# An operator acting on one part of a coupled system

## Premises

**Student:** Suppose I know the matrix elements of a tensor operator between states of an angular momentum $j_1$. Now I couple $j_1$ to a second angular momentum $j_2$ that the operator does not touch. Why should the elements change at all?

**Lecturer:** Because a state of definite total angular momentum is a superposition of products with different projections $m_1$, and the elements depend on $m_1$. We shall reduce the effect of that superposition to one factor. Angular momenta are in units of $\hbar$, the symbol $[j]$ means $2j+1$, and primes mark the ket. There are four premises.

First, the state space is the tensor product of the spaces of parts 1 and 2, and the total angular momentum is $\mathbf J=\mathbf j_1+\mathbf j_2$. Any further quantum numbers of a part are carried along with its label $j$ and are not written.

Second, the coupled states are

$$|j_1j_2JM\rangle=\sum_{m_1m_2}\langle j_1m_1\,j_2m_2|JM\rangle\,|j_1m_1\rangle|j_2m_2\rangle ,\tag{1}$$

with Clebsch–Gordan coefficients in the Condon–Shortley convention. These are real, form an orthogonal matrix, and obey

$$\langle j_1m_1\,j_2m_2|JM\rangle=(-1)^{j_1+j_2-J}\langle j_2m_2\,j_1m_1|JM\rangle .\tag{2}$$

Third, $T^k(1)$ acts as the identity on part 2 and is an irreducible tensor of integer rank $k$ with respect to $\mathbf j_1$:

$$[j_{1z},T^k_q]=qT^k_q,\qquad [j_{1\pm},T^k_q]=\sqrt{k(k+1)-q(q\pm1)}\;T^k_{q\pm1}.\tag{3}$$

The operator $U^k(2)$ has the same properties with the parts interchanged.

Fourth, reduced elements are defined by writing the Wigner–Eckart theorem, which holds for any operator satisfying such commutation relations, as

$$\langle jm|T^k_q|j'm'\rangle=\frac{\langle j'm'\,kq|jm\rangle}{\sqrt{[j]}}\,\langle j\|T^k\|j'\rangle .\tag{4}$$

If $j'$, $k$ and $j$ violate the triangle condition, all these elements vanish and we set the reduced element to zero.

## The theorem for the whole system

**Student:** I object already. You assumed a tensor with respect to $\mathbf j_1$. A reduced element between states of total $J$ needs a tensor with respect to $\mathbf J$.

**Lecturer:** It is one. Operators on different factors of a tensor product commute, so $[\mathbf j_2,T^k_q]=0$ and

$$[\mathbf J,T^k_q]=[\mathbf j_1,T^k_q].$$

Thus (3) holds with $\mathbf J$ in place of $\mathbf j_1$, and the same argument applies to $U^k$. We may therefore use (4) twice, once for the part and once for the whole, and compare. Start with $U^k(2)$, for which the coefficients will come in the order we need. For the whole system,

$$\langle j_1j_2JM|U^k_q|j_1'j_2'J'M'\rangle=\frac{\langle J'M'\,kq|JM\rangle}{\sqrt{[J]}}\,\langle j_1j_2J\|U^k\|j_1'j_2'J'\rangle .\tag{5}$$

Between product states, part 1 contributes its overlap $\delta_{j_1j_1'}\delta_{m_1m_1'}$, and part 2 contributes an element of the form (4). So the element vanishes unless $j_1'=j_1$. Setting $j_1'=j_1$ and expanding bra and ket with (1) gives

$$\begin{aligned}\langle j_1j_2JM|U^k_q|j_1j_2'J'M'\rangle={}&\frac{\langle j_2\|U^k\|j_2'\rangle}{\sqrt{[j_2]}}\sum_{m_1m_2m_2'}\langle j_1m_1\,j_2m_2|JM\rangle\\&\times\langle j_1m_1\,j_2'm_2'|J'M'\rangle\,\langle j_2'm_2'\,kq|j_2m_2\rangle .\end{aligned}\tag{6}$$

**Student:** Then I equate (5) and (6) and divide by the coefficient in (5). But that coefficient can be zero, and the quotient would still seem to depend on the projections.

**Lecturer:** Use normalisation instead of division. When $J'$, $k$ and $J$ form a triangle, then for each fixed $M$

$$\sum_{M'q}\langle J'M'\,kq|JM\rangle^2=1 .$$

Multiply (5) and (6) by $\langle J'M'\,kq|JM\rangle$ and sum over $M'$ and $q$. The right side of (5) becomes the reduced element divided by $\sqrt{[J]}$. Hence

$$\langle j_1j_2J\|U^k\|j_1j_2'J'\rangle=\sqrt{\frac{[J]}{[j_2]}}\;W\,\langle j_2\|U^k\|j_2'\rangle ,\tag{7}$$

where

$$\begin{aligned}W=\sum_{m_1m_2m_2'M'q}&\langle j_1m_1\,j_2'm_2'|J'M'\rangle\,\langle J'M'\,kq|JM\rangle\\&\times\langle j_2'm_2'\,kq|j_2m_2\rangle\,\langle j_1m_1\,j_2m_2|JM\rangle .\end{aligned}\tag{8}$$

## Four coefficients as one overlap

**Student:** You have traded three coefficients for four, and $M$ is still there. How is that progress?

**Lecturer:** Read them in pairs. Take three angular momenta $a$, $b$, $c$, with projections $\alpha$, $\beta$, $\gamma$. We can couple $a$ and $b$ to $e$ and then add $c$, or couple $b$ and $c$ to $f$ and add the result to $a$. Two uses of (1) give, in each case,

$$|(ab)e,c;JM\rangle=\sum_{\alpha\beta\gamma\epsilon}\langle a\alpha\,b\beta|e\epsilon\rangle\langle e\epsilon\,c\gamma|JM\rangle\,|a\alpha\rangle|b\beta\rangle|c\gamma\rangle ,$$

$$|a,(bc)f;JM\rangle=\sum_{\alpha\beta\gamma\varphi}\langle b\beta\,c\gamma|f\varphi\rangle\langle a\alpha\,f\varphi|JM\rangle\,|a\alpha\rangle|b\beta\rangle|c\gamma\rangle .$$

The product states are orthonormal, so the overlap of these two states is a sum of products of four coefficients. With $a=j_1$, $b=j_2'$, $c=k$, $e=J'$ and $f=j_2$, it is (8) term by term:

$$W=\langle (j_1j_2')J',k;JM|j_1,(j_2'k)j_2;JM\rangle .$$

**Student:** But there is no third particle with angular momentum $k$. That label is the rank of an operator.

**Lecturer:** Equation (8) is a sum of numbers, and their values do not depend on what the labels describe. We may introduce an auxiliary space of angular momentum $k$ to evaluate it.

The overlap also removes $M$. Call the two states $|A,M\rangle$ and $|B,M\rangle$, and let $J_\pm$ be the ladder operators of the sum of all three angular momenta. For $M>-J$, both states are lowered by $J_-$ with the same positive factor $\lambda$, where $\lambda^2=J(J+1)-M(M-1)$. Also, $J_+J_-$ acts on either as multiplication by $\lambda^2$. Therefore

$$\langle A,M-1|B,M-1\rangle=\frac{\langle A,M|J_+J_-|B,M\rangle}{\lambda^2}=\langle A,M|B,M\rangle .$$

The overlap depends on the six angular momenta and on no projection. It defines the $6j$ symbol:

$$\langle (ab)e,c;J|a,(bc)f;J\rangle=(-1)^{a+b+c+J}\sqrt{[e][f]}\begin{Bmatrix}a&b&e\\c&J&f\end{Bmatrix}.\tag{9}$$

The symbol is zero unless each of the four couplings $(a,b,e)$, $(e,c,J)$, $(b,c,f)$ and $(a,f,J)$ satisfies the triangle condition with an integer sum. We also use its standard symmetries: it is unchanged by any permutation of columns, and by exchanging the upper and lower entries in two columns at once. Then

$$W=(-1)^{j_1+j_2'+J+k}\sqrt{[J'][j_2]}\begin{Bmatrix}j_1&j_2'&J'\\k&J&j_2\end{Bmatrix}.$$

Insert this in (7), where $\sqrt{[j_2]}$ cancels. Interchange the first and third columns, and then exchange upper and lower entries in the first two. The result is

$$\boxed{\begin{aligned}\langle j_1j_2J\|U^k(2)\|j_1'j_2'J'\rangle={}&\delta_{j_1j_1'}(-1)^{j_1+j_2'+J+k}\sqrt{[J][J']}\\&\times\begin{Bmatrix}j_2&J&j_1\\J'&j_2'&k\end{Bmatrix}\langle j_2\|U^k\|j_2'\rangle .\end{aligned}}\tag{10}$$

## The operator on part 1

**Student:** For $T^k(1)$ I would just interchange the labels 1 and 2. The parts are on an equal footing.

**Lecturer:** The parts are, but (1) lists them in an order. By (2),

$$|j_1j_2JM\rangle=(-1)^{j_1+j_2-J}|j_2j_1JM\rangle ,$$

where the state on the right has part 2 in the first position of the coefficient. This sign does not depend on $M$, so it passes directly into the reduced element.

In the reversed order $T^k$ acts on the second member, and (10) applies. It requires $j_2'=j_2$ and supplies the phase $(-1)^{j_2+j_1'+J+k}$. The bra supplies $(-1)^{j_1+j_2-J}$, and the ket supplies $(-1)^{j_1'+j_2-J'}$. The ket's exponent is an integer, so we may reverse its sign. The total exponent is then

$$(j_2+j_1'+J+k)+(j_1+j_2-J)-(j_1'+j_2-J')=j_1+j_2+J'+k ,$$

and we obtain

$$\boxed{\begin{aligned}\langle j_1j_2J\|T^k(1)\|j_1'j_2'J'\rangle={}&\delta_{j_2j_2'}(-1)^{j_1+j_2+J'+k}\sqrt{[J][J']}\\&\times\begin{Bmatrix}j_1&J&j_2\\J'&j_1'&k\end{Bmatrix}\langle j_1\|T^k\|j_1'\rangle .\end{aligned}}\tag{11}$$

Equations (10) and (11) hold under the four premises, for integer or half-integer angular momenta. No Hamiltonian entered, so they place no condition on the strength of an interaction between the parts. They are statements about the basis (1).

**Student:** One phase contains $J$ and the other $J'$. That looks like a slip. Can you show me a case where the difference is needed?

**Lecturer:** We first need one special symbol. Put $c=0$ in (9). Then $e=J$, $f=b$, and the two coupling schemes give the same state, with overlap 1. Thus

$$\begin{Bmatrix}a&b&e\\0&e&b\end{Bmatrix}=\frac{(-1)^{a+b+e}}{\sqrt{[b][e]}} .\tag{12}$$

Now take two spins $\tfrac12$, with the triplet $J=1$ in the bra and the singlet $J'=0$ in the ket. For a single spin, $\langle\uparrow|s_z|\uparrow\rangle=\tfrac12$ and $\langle\tfrac12\tfrac12\,10|\tfrac12\tfrac12\rangle=1/\sqrt3$, so (4) gives $\langle\tfrac12\|s\|\tfrac12\rangle=\sqrt{3/2}$. Both (10) and (11) contain the same $6j$ symbol, which is $1/\sqrt6$ by (12). The phase is $+1$ in (11) and $-1$ in (10), so

$$\langle1\|s(1)\|0\rangle=\frac{\sqrt3}{2},\qquad\langle1\|s(2)\|0\rangle=-\frac{\sqrt3}{2}.$$

They have to cancel, because $\mathbf s_1+\mathbf s_2=\mathbf J$ commutes with $\mathbf J^2$ and cannot connect singlet to triplet. The size is right as well. Acting on the singlet $(|{\uparrow\downarrow}\rangle-|{\downarrow\uparrow}\rangle)/\sqrt2$, the operator $s_{1z}$ gives one half of the $M=0$ triplet state, and (4) gives $(\sqrt3/2)/\sqrt3=\tfrac12$.

## Selection rules and total strength

**Student:** One element of part 1 has now become several, with different $J$ and $J'$. Has the untouched part created transition strength?

**Lecturer:** It has distributed it. The symbol in (11) requires the triangle $(j_1,k,j_1')$, which is the selection rule of part 1, and the triangle $(J,k,J')$, which is that of the whole. To add up what survives, note that for fixed total angular momentum the overlaps (9) connect two orthonormal bases. For an allowed $f$, their squares summed over $e$ therefore give 1. Interchanging the last two columns of the symbol in (11) puts $J$ in the place of $e$ and $j_1'$ in the place of $f$, so

$$\sum_J[J][j_1']\begin{Bmatrix}j_1&J&j_2\\J'&j_1'&k\end{Bmatrix}^2=1$$

whenever $(j_1,k,j_1')$ and $(j_1',j_2,J')$ are allowed couplings. Taking the squared modulus of (11) and summing gives

$$\frac1{[J']}\sum_J\big|\langle j_1j_2J\|T^k\|j_1'j_2J'\rangle\big|^2=\frac{\big|\langle j_1\|T^k\|j_1'\rangle\big|^2}{[j_1']} .\tag{13}$$

By (4) and normalisation, the squared modulus of a reduced element is the sum of the squared moduli of the ordinary elements over both projections and $q$. So (13) says that the mean strength per initial sublevel is the same with and without part 2.

## Dipole elements in a model of CaF

**Student:** A molecule with a rotation, an electron spin and a nuclear spin has three angular momenta. Your formula handles two.

**Lecturer:** Then we apply it twice. Our model of CaF has these assumed properties: it is a rigid linear rotor with angular momentum $N$ and no electronic orbital angular momentum; it has an electron spin $S=\tfrac12$ and one nuclear spin $I=\tfrac12$; and it has a dipole moment along its axis of size $d$ = 3 D (debye). The numbers that follow are the model's. We couple in the order $\mathbf J=\mathbf N+\mathbf S$, then $\mathbf F=\mathbf J+\mathbf I$.

The dipole operator is a tensor of rank 1 with respect to $\mathbf N$ and acts on neither spin. By our commutator argument it is also a tensor with respect to $\mathbf J$. Use (11) first with $(j_1,j_2)=(J,I)$ and then with $(j_1,j_2)=(N,S)$. The reduced element $\mathcal R=\langle (NS)J,I;F\|d^1\|(N'S)J',I;F'\rangle$ is

$$\begin{aligned}\mathcal R={}&(-1)^{J+I+F'+1}\sqrt{[F][F']}\begin{Bmatrix}J&F&I\\F'&J'&1\end{Bmatrix}\\&\times(-1)^{N+S+J'+1}\sqrt{[J][J']}\begin{Bmatrix}N&J&S\\J'&N'&1\end{Bmatrix}\langle N\|d^1\|N'\rangle .\end{aligned}\tag{14}$$

Take $N'=0$ and $N=1$. The rotor states are spherical harmonics, with $Y_{00}=1/\sqrt{4\pi}$ and $Y_{10}=\sqrt{3/4\pi}\,\cos\theta$, and the component $d^1_0$ is $d\cos\theta$. Therefore

$$\langle10|d^1_0|00\rangle=\frac{\sqrt3\,d}{2}\int_0^\pi\cos^2\theta\,\sin\theta\,d\theta=\frac d{\sqrt3},$$

and (4) gives $\langle1\|d^1\|0\rangle=d$.

The ket has $J'=\tfrac12$ and $F'=0$ or $1$. The bra has $J=\tfrac12$ with $F=0,1$, or $J=\tfrac32$ with $F=1,2$. By (12), the second $6j$ symbol in (14) is $(-1)^{J+3/2}/\sqrt6$, so the second line of (14) equals $(-1)^{J+1/2}\sqrt{[J]/3}\;d$. Evaluating the first line gives the following table.

| $J$ | $F$ | $F'$ | first $6j$ symbol | $\mathcal R/d$ | $\mathcal R$ (D) | $\mathcal R^2/d^2$ |
|---|---|---|---|---|---|---|
| 1/2 | 1 | 0 | 0.408 | −0.577 | −1.73 | 0.333 |
| 3/2 | 1 | 0 | −0.408 | 0.816 | 2.45 | 0.667 |
| 1/2 | 0 | 1 | 0.408 | 0.577 | 1.73 | 0.333 |
| 1/2 | 1 | 1 | −0.333 | −0.816 | −2.45 | 0.667 |
| 3/2 | 1 | 1 | −0.167 | −0.577 | −1.73 | 0.333 |
| 3/2 | 2 | 1 | 0.289 | 1.29 | 3.87 | 1.67 |

The elements from $F'=0$ to $F=0$ and to $F=2$ vanish by the triangle condition. The last column sums to 1 for $F'=0$ and to 3 for $F'=1$. These sums equal $[F']$, as two uses of (13) require.

For an individual element, return to (4). Between $F'=0$ and the $M=0$ state with $J=\tfrac32$, $F=1$, the element of $d^1_0$ is $\mathcal R/\sqrt3$ = 1.41 D. In an electric field of 1 V/cm along $z$, the magnitude of this coupling divided by Planck's constant is 0.712 MHz.

**Student:** Strengths are squares, so the signs look idle. And there are two levels with $N=1$, $F=1$. If an interaction proportional to $\mathbf I\cdot\mathbf S$ mixes them, $J$ is no longer a good label and your table seems lost.

**Lecturer:** The table gives the elements of any mixture by linearity, and that is where the signs act. With $\mathbf G=\mathbf S+\mathbf I$, we have $\mathbf I\cdot\mathbf S=\tfrac12\left(\mathbf G^2-\tfrac32\right)$, so the eigenstates of your interaction have definite $G$. Take the one with $N=1$, $G=1$, $F=1$. By (9), its components along the two states of definite $J$ are

$$c_J=-\sqrt{3[J]}\begin{Bmatrix}1&\tfrac12&J\\\tfrac12&1&1\end{Bmatrix},$$

which gives $c_{1/2}$ = 0.816 and $c_{3/2}$ = 0.577.

From $F'=0$, the two contributions to its reduced element are −1.41 D and 1.41 D, and they cancel. They must, because the level $N'=0$, $F'=0$ has $G'=0$, and (11) with $j_2=G$ forbids a change of $G$.

From $F'=1$, the contributions are −2 D and −1 D, and they add to −3 D. A single use of (11), with $j_1=1$, $j_1'=0$, $j_2=G=1$ and both total angular momenta equal to 1, gives the same value:

$$3\begin{Bmatrix}1&1&1\\1&0&1\end{Bmatrix}d=-d .$$

The plot below shows the strengths $\mathcal R^2/d^2$ from the two levels with $N'=0$ to the mixture $\cos\chi\,|J=\tfrac12\rangle+\sin\chi\,|J=\tfrac32\rangle$ with $N=1$, $F=1$, as functions of the mixing angle $\chi$. At $\chi$ = 35.3° the mixture is our state with $G=1$ and all its strength comes from $F'=1$, while at 125.3° it is the orthogonal state with $G=0$ and all comes from $F'=0$. The two strengths add to 1 at every angle, and the relative signs in the table decide which of them grows as the levels mix.

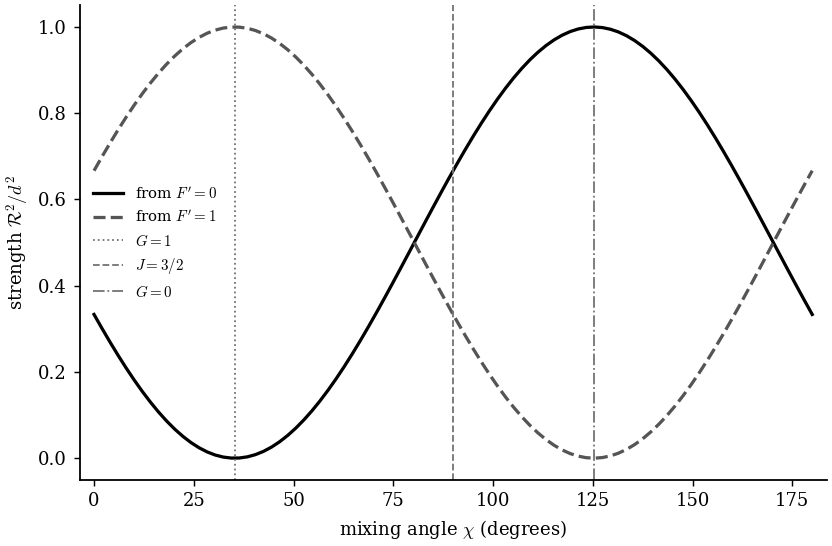

